Start with what the vertical axis measures. An absorption band of a halogen molecule is broad because the bond length is spread out in the ground state. For a harmonic ground state, an excitation energy linear in bond length and a constant transition dipole, the band's standard deviation is

$$s=s_0\sqrt{\coth(\omega/2k_{\rm B}T)},$$

with $\omega$ the vibrational quantum and $s_0$ the width from zero-point motion alone. The classical shortcut is $s_0\sqrt{2k_{\rm B}T/\omega}$. Each curve shows by how many percent one shortcut falls below $s$.

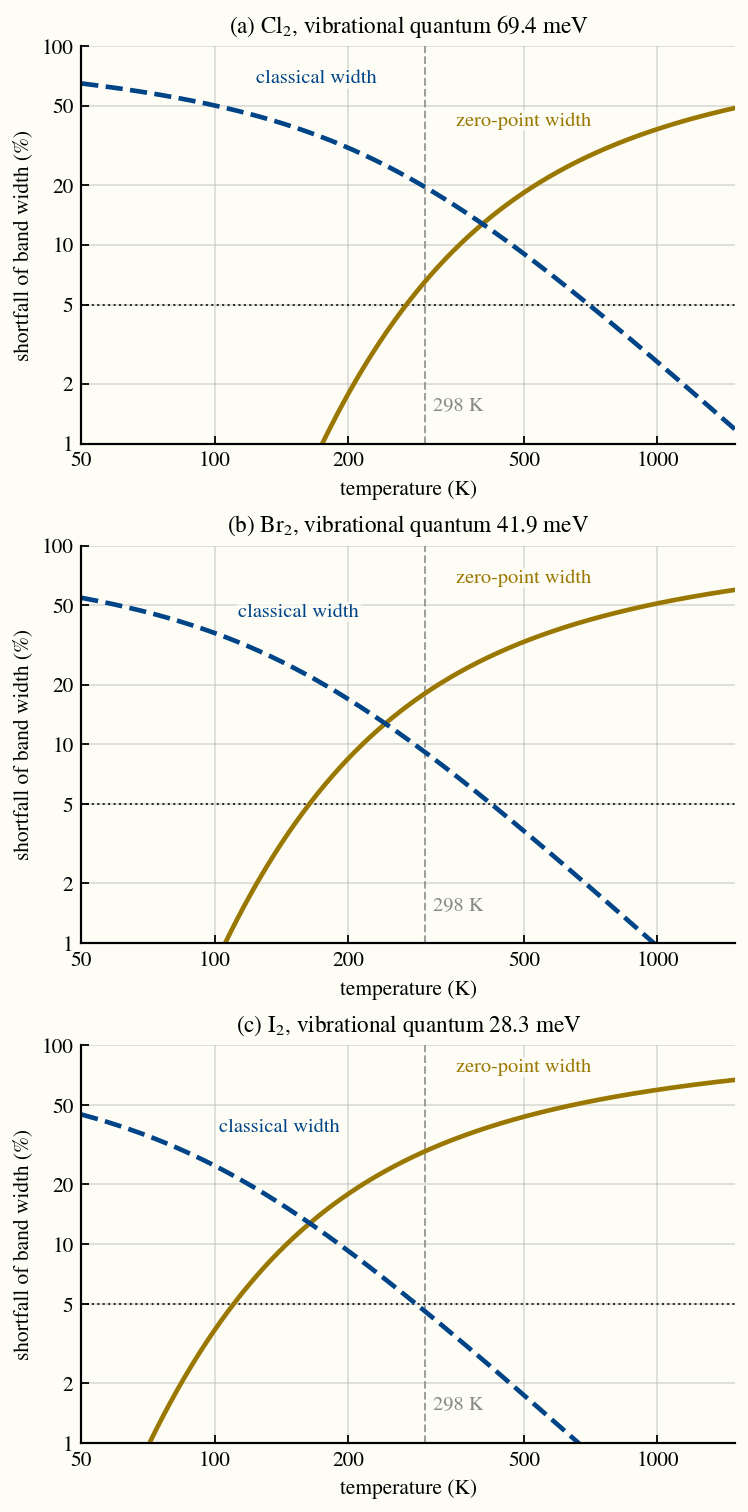

**1. Set a tolerance.** The dotted line marks 5%. A shortcut is good enough wherever its curve runs below that line.

**2. Read the limits.** In panel (a), the olive curve rises through the line near 270 K and the blue one drops through it near 700 K. Between them, neither shortcut will do.

**3. Remove the molecule.** Divide $k_{\rm B}T$ at each limit by the quantum in the panel title:

$$\frac{23.3}{69.4}\approx0.34,\qquad \frac{60.3}{69.4}\approx0.87.$$

Only $k_{\rm B}T/\omega$ enters the shortfall, so these two numbers should serve every panel. For Br₂ they predict limits near 165 K and 423 K; check both in panel (b). On the logarithmic temperature axis, a smaller quantum slides the whole pattern left without changing its shape, which is why the curves cross at the same height each time.

**4. Apply it.** Follow the grey 298 K line through all three panels. It meets just one curve below the dotted line. That molecule and that shortcut are the only pair you may use at room temperature with this tolerance.

**The range to keep**, for a 5% tolerance:

- zero-point width: $k_{\rm B}T\lesssim0.34\,\omega$
- classical width: $k_{\rm B}T\gtrsim0.87\,\omega$
- in between: the full $\coth$ expression

The slope of the excitation energy cancels from the percentage, so a steeper upper potential broadens the band but leaves these limits where they are. The quanta here are Hartree–Fock values; with a measured quantum, rescale the temperatures and keep the ratios.